# The Uehling shift of hydrogen-like ions to order $\alpha(Z\alpha)^6$

## Premises and conventions

The Uehling shift is the displacement of a bound level by the part of the vacuum polarisation in which one electron loop is joined to the nucleus by a single Coulomb photon. We derive it through order $\alpha(Z\alpha)^6$ for the $1S$, $2S$, $2P_{1/2}$ and $2P_{3/2}$ states of a one-electron ion.

We set $\hbar=c=m=1$, where $m$ is the electron mass, so that energies are measured in $mc^2$ and lengths in $\hbar/mc$. With $\alpha$ the fine-structure constant and $Z$ the nuclear charge number, we abbreviate

$$a=Z\alpha,\qquad L=\ln (Z\alpha)^{-2}.$$

The derivation rests on four premises.

1. The nucleus is a point charge of infinite mass. The unperturbed potential energy of the electron is $-a/r$, with $0<a<1$.

2. The electron obeys the Dirac equation in this potential. A bound state of energy $E$, rest energy included, has upper components $G(r)\,\Omega_{\kappa\mu}/r$ and lower components $iF(r)\,\Omega_{-\kappa\mu}/r$. The normalised spherical spinors satisfy $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$, and $\kappa=-1,+1,-2$ for $S_{1/2}$, $P_{1/2}$, $P_{3/2}$ respectively. The radial equations are

$$G'+\frac{\kappa}{r}G=\Big(E+1+\frac ar\Big)F,\qquad F'-\frac{\kappa}{r}F=-\Big(E-1+\frac ar\Big)G. \tag{1}$$

3. The electron loop changes the Fourier transform of the potential energy from $-4\pi a/q^2$ to $-(4\pi a/q^2)[1+\Pi(q^2)]$, where $q$ is the magnitude of the three-momentum transfer. With the charge renormalised at $q=0$, the one-loop polarisation function of quantum electrodynamics is

$$\Pi(q^2)=\frac{2\alpha}{\pi}\int_0^1 d\xi\;\xi(1-\xi)\,\ln\!\big[1+q^2\xi(1-\xi)\big]. \tag{2}$$

4. The resulting addition $U(r)$ to the potential energy is treated in first-order perturbation theory.

Because $U$ is spherically symmetric, it conserves angular momentum and parity and does not mix the degenerate states $2S$ and $2P_{1/2}$. The shift of each level is therefore the expectation value

$$\Delta E=\int_0^\infty \rho(r)\,U(r)\,dr,\qquad \rho=G^2+F^2,\qquad \int_0^\infty\rho\,dr=1. \tag{3}$$

For a state of principal quantum number $n$ we define a dimensionless function $H$ by

$$\Delta E=\frac{\alpha}{\pi}\,\frac{(Z\alpha)^4}{n^3}\,mc^2\,H(a). \tag{4}$$

The shift through order $\alpha(Z\alpha)^6$ then follows from $H$ through order $a^2$, logarithms included.

## The Uehling potential

We first write $\Pi$ as a superposition of simple poles in $q^2$, each of which has an elementary Fourier transform. The substitution $v=2\xi-1$ gives $\xi(1-\xi)=(1-v^2)/4$, and the integrand of (2) is even in $v$. Hence

$$\Pi=\frac{\alpha}{2\pi}\int_0^1 dv\,(1-v^2)\ln\!\Big[1+\frac{q^2}{4}(1-v^2)\Big]=\frac{\alpha}{\pi}\int_0^1 dv\,\frac{v^2(1-v^2/3)\,q^2}{4+q^2(1-v^2)}.$$

The second form follows by parts, with $v-v^3/3$ as the antiderivative of $1-v^2$. The boundary terms vanish because this antiderivative is zero at $v=0$ and the logarithm is zero at $v=1$.

Next put $t=(1-v^2)^{-1/2}$, which runs from 1 to infinity. Then $v^2=(t^2-1)/t^2$ and $dv=dt/(t^2\sqrt{t^2-1})$, and

$$\Pi=\frac{\alpha}{\pi}\int_1^\infty dt\,w(t)\,\frac{q^2}{q^2+4t^2},\qquad w(t)=\frac23\Big(1+\frac1{2t^2}\Big)\frac{\sqrt{t^2-1}}{t^2}. \tag{5}$$

The factor $q^2$ in the numerator cancels the Coulomb denominator in $-4\pi a\,\Pi/q^2$. Since $4\pi/(q^2+4t^2)$ is the Fourier transform of $e^{-2tr}/r$, the additional potential energy is

$$U(r)=-\frac{\alpha}{\pi}\,\frac ar\int_1^\infty dt\,w(t)\,e^{-2tr}. \tag{6}$$

This is the Uehling potential. The weight $w$ is positive, so $U$ is negative at every radius and, by (3), lowers every bound level.

## Moments of the weight

The expansion of the shift will be expressed through the moments

$$M(s)=\int_1^\infty w(t)\,t^{-s}\,dt .$$

They exist for $s>0$, because $w$ falls as $1/t$ at large $t$. They decrease with increasing $s$, because $t\ge1$ throughout the range of integration.

The substitution $u=1/t^2$ turns the two parts of $w$ into Euler beta integrals:

$$M(s)=\frac13\int_0^1 du\;u^{s/2-1}(1-u)^{1/2}\Big(1+\frac u2\Big)=\frac13\Big[B\big(\tfrac s2,\tfrac32\big)+\frac12B\big(\tfrac s2+1,\tfrac32\big)\Big].$$

The recurrence of the gamma function shows that the second beta function is $s/(s+3)$ times the first. Therefore

$$M(s)=\frac{s+2}{2(s+3)}\;\frac{\Gamma(s/2)\,\Gamma(3/2)}{\Gamma\big((s+3)/2\big)}. \tag{7}$$

At the integers that we shall need, this gives

$$M(2)=\frac4{15},\qquad M(3)=\frac{5\pi}{96},\qquad M(4)=\frac4{35},\qquad M(5)=\frac{7\pi}{256}. \tag{8}$$

The Dirac functions will shift the arguments slightly away from these integers, so we also need the logarithmic derivative of (7). In terms of the digamma function $\psi=\Gamma'/\Gamma$ it is

$$\frac{M'(s)}{M(s)}=\frac1{s+2}-\frac1{s+3}+\frac12\Big[\psi\Big(\frac s2\Big)-\psi\Big(\frac{s+3}2\Big)\Big].$$

From $\psi(\tfrac12)=\psi(1)-2\ln2$ and $\psi(y+1)=\psi(y)+1/y$ we obtain $\psi(1)-\psi(\tfrac52)=2\ln2-\tfrac83$ and $\psi(\tfrac32)-\psi(3)=\tfrac12-2\ln2$. It follows that

$$\frac{M'(2)}{M(2)}=\ln2-\frac{77}{60},\qquad \frac{M'(3)}{M(3)}=\frac{17}{60}-\ln2. \tag{9}$$

## The Dirac–Coulomb densities

For each state define

$$\gamma=\sqrt{\kappa^2-a^2},\qquad \lambda=\sqrt{1-E^2},\qquad x=2\lambda r.$$

We now show that all four normalised densities have the form

$$\rho\,dr=\frac{x^{2\gamma}e^{-x}}{\Gamma(2\gamma+1)}\,\big(c_0+c_1x+c_2x^2\big)\,dx. \tag{10}$$

**The states $1S$ and $2P_{3/2}$.** These have $\kappa=-n$. Insert $G\propto r^\gamma e^{-\lambda r}$ in (1), with $F$ a constant multiple of $G$. The terms proportional to $G/r$ require $F/G=(\gamma-n)/a=-a/(\gamma+n)$, and the two expressions agree by the definition of $\gamma$. The remaining terms require $-\lambda=(E+1)F/G$ and $-\lambda F/G=1-E$, which give $E=\gamma/n$ and $\lambda=a/n$. The density is then proportional to $x^{2\gamma}e^{-x}$, so that

$$\lambda=\frac an,\qquad c_0=1,\qquad c_1=c_2=0. \tag{11}$$

**The states $2S$ and $2P_{1/2}$.** These have $\kappa^2=1$ and $\gamma=\sqrt{1-a^2}$. With $N=\sqrt{2+2\gamma}$, their energy and decay constant are $E=N/2$ and $\lambda=a/N$. Up to a common constant the radial functions are

$$G=\sqrt{1+E}\;x^\gamma e^{-x/2}\,(\Phi-1),\qquad F=-\sqrt{1-E}\;x^\gamma e^{-x/2}\,(\Phi+1),$$

$$\Phi=N-\kappa-\frac{x}{N+\kappa}.$$

To verify them, substitute in (1) and use $a\sqrt{(1\mp E)/(1\pm E)}=N\mp(1+\gamma)$. After the common factor $x^\gamma e^{-x/2}$ is removed, the terms linear in $x$ and the constant terms cancel. The terms in $1/x$ cancel by the identity $(N-\kappa)(N+\kappa)=2\gamma+1$.

Squaring and adding gives

$$G^2+F^2=2\,x^{2\gamma}e^{-x}\,\big(\Phi^2-N\Phi+1\big).$$

Under the normalised weight $x^{2\gamma}e^{-x}/\Gamma(2\gamma+1)$, the variable $x$ has mean $2\gamma+1$ and variance $2\gamma+1$. Consequently $\Phi$ has mean zero and mean square $(N-\kappa)/(N+\kappa)$, and the mean of $\Phi^2-N\Phi+1$ is $2N/(N+\kappa)$. Dividing this polynomial by its mean and sorting it in powers of $x$, we find

$$c_0=\frac{(N+\kappa)(2-\kappa N)}{2N},\qquad c_1=\frac{2\kappa-N}{2N},\qquad c_2=\frac1{2N(N+\kappa)}. \tag{12}$$

## The shift as an integral and as a convergent series

Insert (6) in (3). The integrand has one sign, so Tonelli's theorem allows the radial integration to be done first. With the density (10), each power of $x$ gives a gamma integral:

$$\int_0^\infty\rho\,\frac{e^{-2tr}}{r}\,dr=\frac{2\lambda}{\Gamma(2\gamma+1)}\sum_{\nu=0}^{2}c_\nu\int_0^\infty x^{2\gamma+\nu-1}e^{-x(t+\lambda)/\lambda}\,dx=\frac\lambda\gamma\sum_{\nu=0}^2c_\nu\,(2\gamma)_\nu\Big(\frac{\lambda}{t+\lambda}\Big)^{2\gamma+\nu}.$$

Here $(s)_\nu=\Gamma(s+\nu)/\Gamma(s)$ is the rising factorial. With the normalisation (4) we obtain

$$H=-\frac{n^3\lambda}{\gamma a^3}\sum_{\nu=0}^2c_\nu\,(2\gamma)_\nu\int_1^\infty dt\,w(t)\Big(\frac{\lambda}{t+\lambda}\Big)^{2\gamma+\nu}. \tag{13}$$

No expansion in $a$ has been made in this formula.

For all four states $\lambda\le a<1$, while $t\ge1$. The binomial series

$$\Big(\frac{\lambda}{t+\lambda}\Big)^{s}=\Big(\frac\lambda t\Big)^s\,\sum_{l=0}^\infty\frac{(-1)^l(s)_l}{l!}\Big(\frac\lambda t\Big)^l$$

therefore converges uniformly over the whole range of $t$. Since $w(t)\,t^{-s}$ is integrable, the series may be integrated term by term, and each term yields a moment $M(s+l)$. We set $s=2\gamma+\nu$, use $(2\gamma)_\nu(2\gamma+\nu)_l=(2\gamma)_{\nu+l}$, and collect the terms with the same $k=\nu+l$. The result is

$$H=-\frac{n^3\lambda^{2\gamma+1}}{\gamma a^3}\sum_{k=0}^\infty d_k\,(2\gamma)_k\,\lambda^k\,M(2\gamma+k), \tag{14}$$

$$d_k=\frac{(-1)^k}{k!}\big[c_0-k\,c_1+k(k-1)\,c_2\big]. \tag{15}$$

The $d_k$ are the Taylor coefficients of $(c_0+c_1x+c_2x^2)e^{-x}$. Thus (14) expresses the shift through the behaviour of the density near the nucleus.

The tail of the series is controlled by two bounds. Since $\gamma<2$, the ratio $(2\gamma)_k/k!$ is at most $(k+1)(k+2)(k+3)/6$, and since the moments decrease, $M(2\gamma+k)\le M(2\gamma)$. The $c_\nu$ stay bounded as $a\to0$, so the coefficient of $\lambda^k$ is bounded by a fixed polynomial in $k$. The sum of all terms from a given index $k$ onward is therefore $O(a^k)$. The prefactor in (14) is also bounded as $a\to0$, and so the terms $k=0,1,2$ determine $H$ through order $a^2$.

## The ground state

For $1S$ we have $n=1$, $\lambda=a$, $\gamma=\sqrt{1-a^2}$ and $d_k=(-1)^k/k!$. Equation (13) reduces to

$$H_{1S}=-\frac{a^{2\gamma-2}}{\gamma}\int_1^\infty\frac{w(t)\,dt}{(t+a)^{2\gamma}}. \tag{16}$$

The first three terms of the series (14) are

$$T_0=-\frac{a^{2\gamma-2}}{\gamma}M(2\gamma),\qquad T_1=2a^{2\gamma-1}M(2\gamma+1),\qquad T_2=-(2\gamma+1)\,a^{2\gamma}M(2\gamma+2).$$

Since $\gamma=1-a^2/2+O(a^4)$, each of the three factors in $T_0$ has a correction of order $a^2$:

$$a^{2\gamma-2}=e^{(1-\gamma)L}=1+\frac{a^2}{2}L+O(a^4L^2),\qquad \frac1\gamma=1+\frac{a^2}{2}+O(a^4),$$

$$M(2\gamma)=M(2)-a^2M'(2)+O(a^4)=\frac4{15}\Big[1+a^2\Big(\frac{77}{60}-\ln2\Big)\Big]+O(a^4). \tag{17}$$

The logarithm $L$ enters through the non-integer power of $a$. It thus originates in the behaviour $r^{2\gamma}$ of the Dirac density at the origin.

Multiplying the three factors and using $\tfrac12+\tfrac{77}{60}=\tfrac{107}{60}$ gives

$$T_0=-\frac4{15}+a^2\Big[-\frac2{15}L+\frac4{15}\ln2-\frac{107}{225}\Big]+O(a^4L^2).$$

The terms $T_1$ and $T_2$ already carry the factors $a$ and $a^2$, so in them we may set $\gamma=1$ to the required order. With (8),

$$T_1=\frac{5\pi}{48}\,a+O(a^3L),\qquad T_2=-\frac{12}{35}\,a^2+O(a^4L).$$

The rational parts of order $a^2$ add up to $-\tfrac{107}{225}-\tfrac{12}{35}=-\tfrac{1289}{1575}$. Restoring the units, we arrive at

$$\boxed{\;\Delta E_{1S}=\frac\alpha\pi(Z\alpha)^4mc^2\Big\{-\frac4{15}+\frac{5\pi}{48}Z\alpha+(Z\alpha)^2\Big[-\frac2{15}\ln(Z\alpha)^{-2}+\frac4{15}\ln2-\frac{1289}{1575}\Big]+R\Big\}\;} \tag{18}$$

with a remainder $R=O(a^3L)$.

The leading part of $R$ follows from the same series. The expansions of $T_0$ and $T_2$ contain even powers of $a$ multiplied by powers of $L$, so the terms of order $a^3$ come from $T_1$ and from the term $k=3$. By (9), the correction to $T_1$ is $\tfrac{5\pi}{48}a^3\big(\tfrac12L+\ln2-\tfrac{17}{60}\big)$. The term $k=3$ begins with $4M(5)\,a^3=\tfrac{7\pi}{64}a^3$. Their sum is

$$R=a^3\Big[\frac{5\pi}{96}L+\frac{5\pi}{48}\ln2+\frac{23\pi}{288}\Big]+O(a^4L^2). \tag{19}$$

## The states with $n=2$

For $2S$ and $2P_{1/2}$ the definition of $N$ gives $N=2-a^2/4+O(a^4)$, and hence $\lambda=\tfrac12a\,[1+a^2/8+O(a^4)]$. We split the prefactor of (14) into three factors and expand each:

$$\frac{8\lambda^3}{a^3}\cdot\lambda^{2\gamma-2}\cdot\frac1\gamma=1+a^2\Big[\frac38+\Big(\frac L2+\ln2\Big)+\frac12\Big]+O(a^4L^2). \tag{20}$$

**The state $2S$.** With $\kappa=-1$, equation (12) gives $c_0=1-\tfrac3{16}a^2+O(a^4)$, $c_1=-1+O(a^2)$ and $c_2=\tfrac14+O(a^2)$. By (15),

$$d_0=1-\frac3{16}a^2+O(a^4),\qquad d_1=-2+O(a^2),\qquad d_2=\frac74+O(a^2).$$

The term $k=0$ is minus the product of (20), $d_0$ and the moment (17). The $\ln2$ from the prefactor cancels the $\ln2$ from the moment, which leaves, through order $a^2$,

$$-\frac4{15}\Big[1+a^2\Big(\frac L2+\frac78-\frac3{16}+\frac{77}{60}\Big)\Big]=-\frac4{15}-a^2\Big(\frac2{15}L+\frac{473}{900}\Big).$$

To the same order, the terms $k=1$ and $k=2$ are

$$2\cdot2\cdot\frac a2\,M(3)=\frac{5\pi}{48}\,a,\qquad -\frac74\cdot6\cdot\frac{a^2}{4}\,M(4)=-\frac3{10}\,a^2.$$

Adding the three terms, we obtain

$$H_{2S}=-\frac4{15}+\frac{5\pi}{48}a+a^2\Big[-\frac2{15}L-\frac{743}{900}\Big]+O(a^3L). \tag{21}$$

**The state $2P_{1/2}$.** With $\kappa=+1$, equation (12) gives $c_0=\tfrac3{16}a^2+O(a^4)$, $c_1=\tfrac1{16}a^2+O(a^4)$ and $c_2=\tfrac1{12}+O(a^2)$. Then $d_0=c_0$, $d_1=O(a^2)$ and $d_2=\tfrac1{12}+O(a^2)$. The term $k=1$ is of order $a^3$. The terms $k=0$ and $k=2$ both begin at order $a^2$, so the prefactor (20) may be replaced by 1:

$$H_{2P_{1/2}}=-a^2\Big[\frac3{16}M(2)+\frac1{12}\cdot6\cdot\frac14\,M(4)\Big]+O(a^3)=-a^2\Big[\frac1{20}+\frac1{70}\Big]+O(a^3). \tag{22}$$

The two fractions add up to $9/140$. The part $1/20$ comes from the lower component of the spinor: at $x=0$ the factor $\sqrt{1-E}\,(\Phi+1)$ in $F$ is of order $a$, whereas the factor $\sqrt{1+E}\,(\Phi-1)$ in $G$ is of order $a^2$.

**The state $2P_{3/2}$.** Here $\lambda=a/2$, $\gamma=2+O(a^2)$ and $d_0=1$. The prefactor $8\lambda^{2\gamma+1}/(\gamma a^3)$ equals $\tfrac18a^2\,[1+O(a^2L)]$, so the term $k=0$ gives the whole contribution of order $a^2$:

$$H_{2P_{3/2}}=-\frac{a^2}{8}M(4)+O(a^3)=-\frac{a^2}{70}+O(a^3). \tag{23}$$

## Collected coefficients

Equations (18) and (21)–(23) have the common form

$$\Delta E=\frac\alpha\pi\frac{(Z\alpha)^4}{n^3}mc^2\Big\{A_{40}+A_{50}\,Z\alpha+(Z\alpha)^2\big[A_{61}\ln(Z\alpha)^{-2}+A_{60}\big]+O(a^3L)\Big\}.$$

The first index of each coefficient counts the powers of $Z\alpha$ in the shift, and the second counts the powers of the logarithm.

| State | $A_{40}$ | $A_{50}$ | $A_{61}$ | $A_{60}$ |
|---|---|---|---|---|
| $1S$ | $-\frac4{15}$ | $\frac{5\pi}{48}$ | $-\frac2{15}$ | $\frac4{15}\ln2-\frac{1289}{1575}$ |
| $2S$ | $-\frac4{15}$ | $\frac{5\pi}{48}$ | $-\frac2{15}$ | $-\frac{743}{900}$ |
| $2P_{1/2}$ | 0 | 0 | 0 | $-\frac9{140}$ |
| $2P_{3/2}$ | 0 | 0 | 0 | $-\frac1{70}$ |

These results hold for a point nucleus of infinite mass and to first order in the potential (6). The integral (13) and the series (14) are valid for $0<Z\alpha<1$, and the tabulated coefficients give their expansion as $Z\alpha\to0$.

Each added order of (18) follows the ground-state shift to larger nuclear charge, as the plot of $H_{1S}$ against $Z$ shows for the unexpanded integral (16) and the three successive truncations. The term $A_{50}\,Z\alpha$ supplies the initial rise from $-\tfrac4{15}$, and the terms of order $\alpha(Z\alpha)^6$ supply the downward bend. At $Z$ = 7, the case treated below, the expansion through this order is barely distinguishable from the integral, whereas for heavier ions it increasingly overestimates the magnitude of the shift.

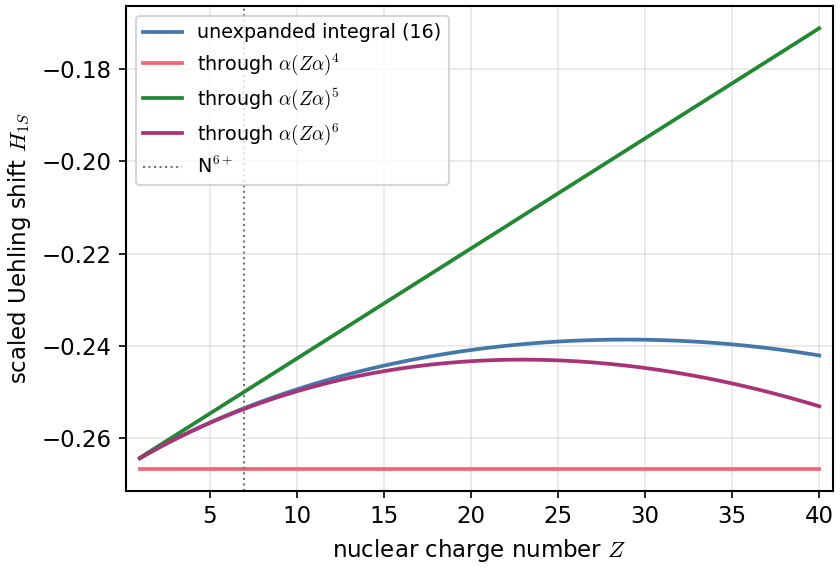

## Numerical illustration: the ground state of N⁶⁺

Hydrogen-like nitrogen has $Z$ = 7, and we treat its nucleus according to premise 1. With $1/\alpha$ = 137.036 and $mc^2$ = 510.999 keV, the expansion parameter is $a$ = 0.051081 and the logarithm is $L$ = 5.9487. The energy scale in (4) is $(\alpha/\pi)(Z\alpha)^4mc^2$ = 8.0814 meV. The terms of (18) take the following values.

| Term | Contribution to $H_{1S}$ | Contribution to $\Delta E_{1S}$ (meV) |
|---|---|---|
| $A_{40}$ | -0.266667 | -2.15505 |
| $A_{50}\,a$ | 0.016716 | 0.13509 |
| $A_{61}\,a^2L$ | -0.002070 | -0.01673 |
| $A_{60}\,a^2$ | -0.001653 | -0.01336 |
| Sum | -0.253673 | -2.05004 |

The term of order $\alpha(Z\alpha)^5$ reduces the magnitude of the leading shift by 6.27 %. The two terms of order $\alpha(Z\alpha)^6$ have the sign of the leading term and together amount to 1.40 % of it, the logarithmic one being the larger.

Numerical integration of the unexpanded formula (16) gives $H_{1S}$ = -0.253505, which corresponds to a shift of -2.04869 meV. The remainder in (18) is therefore $R$ = 0.000168, of which the term of order $a^3$ in (19) is the leading part, with the value 0.000193.

Through order $\alpha(Z\alpha)^6$, the Uehling potential thus lowers the $1S$ level of N⁶⁺ by 2.050 meV, or 495.7 GHz after division by Planck's constant. This differs from the unexpanded expectation value by 0.066 %.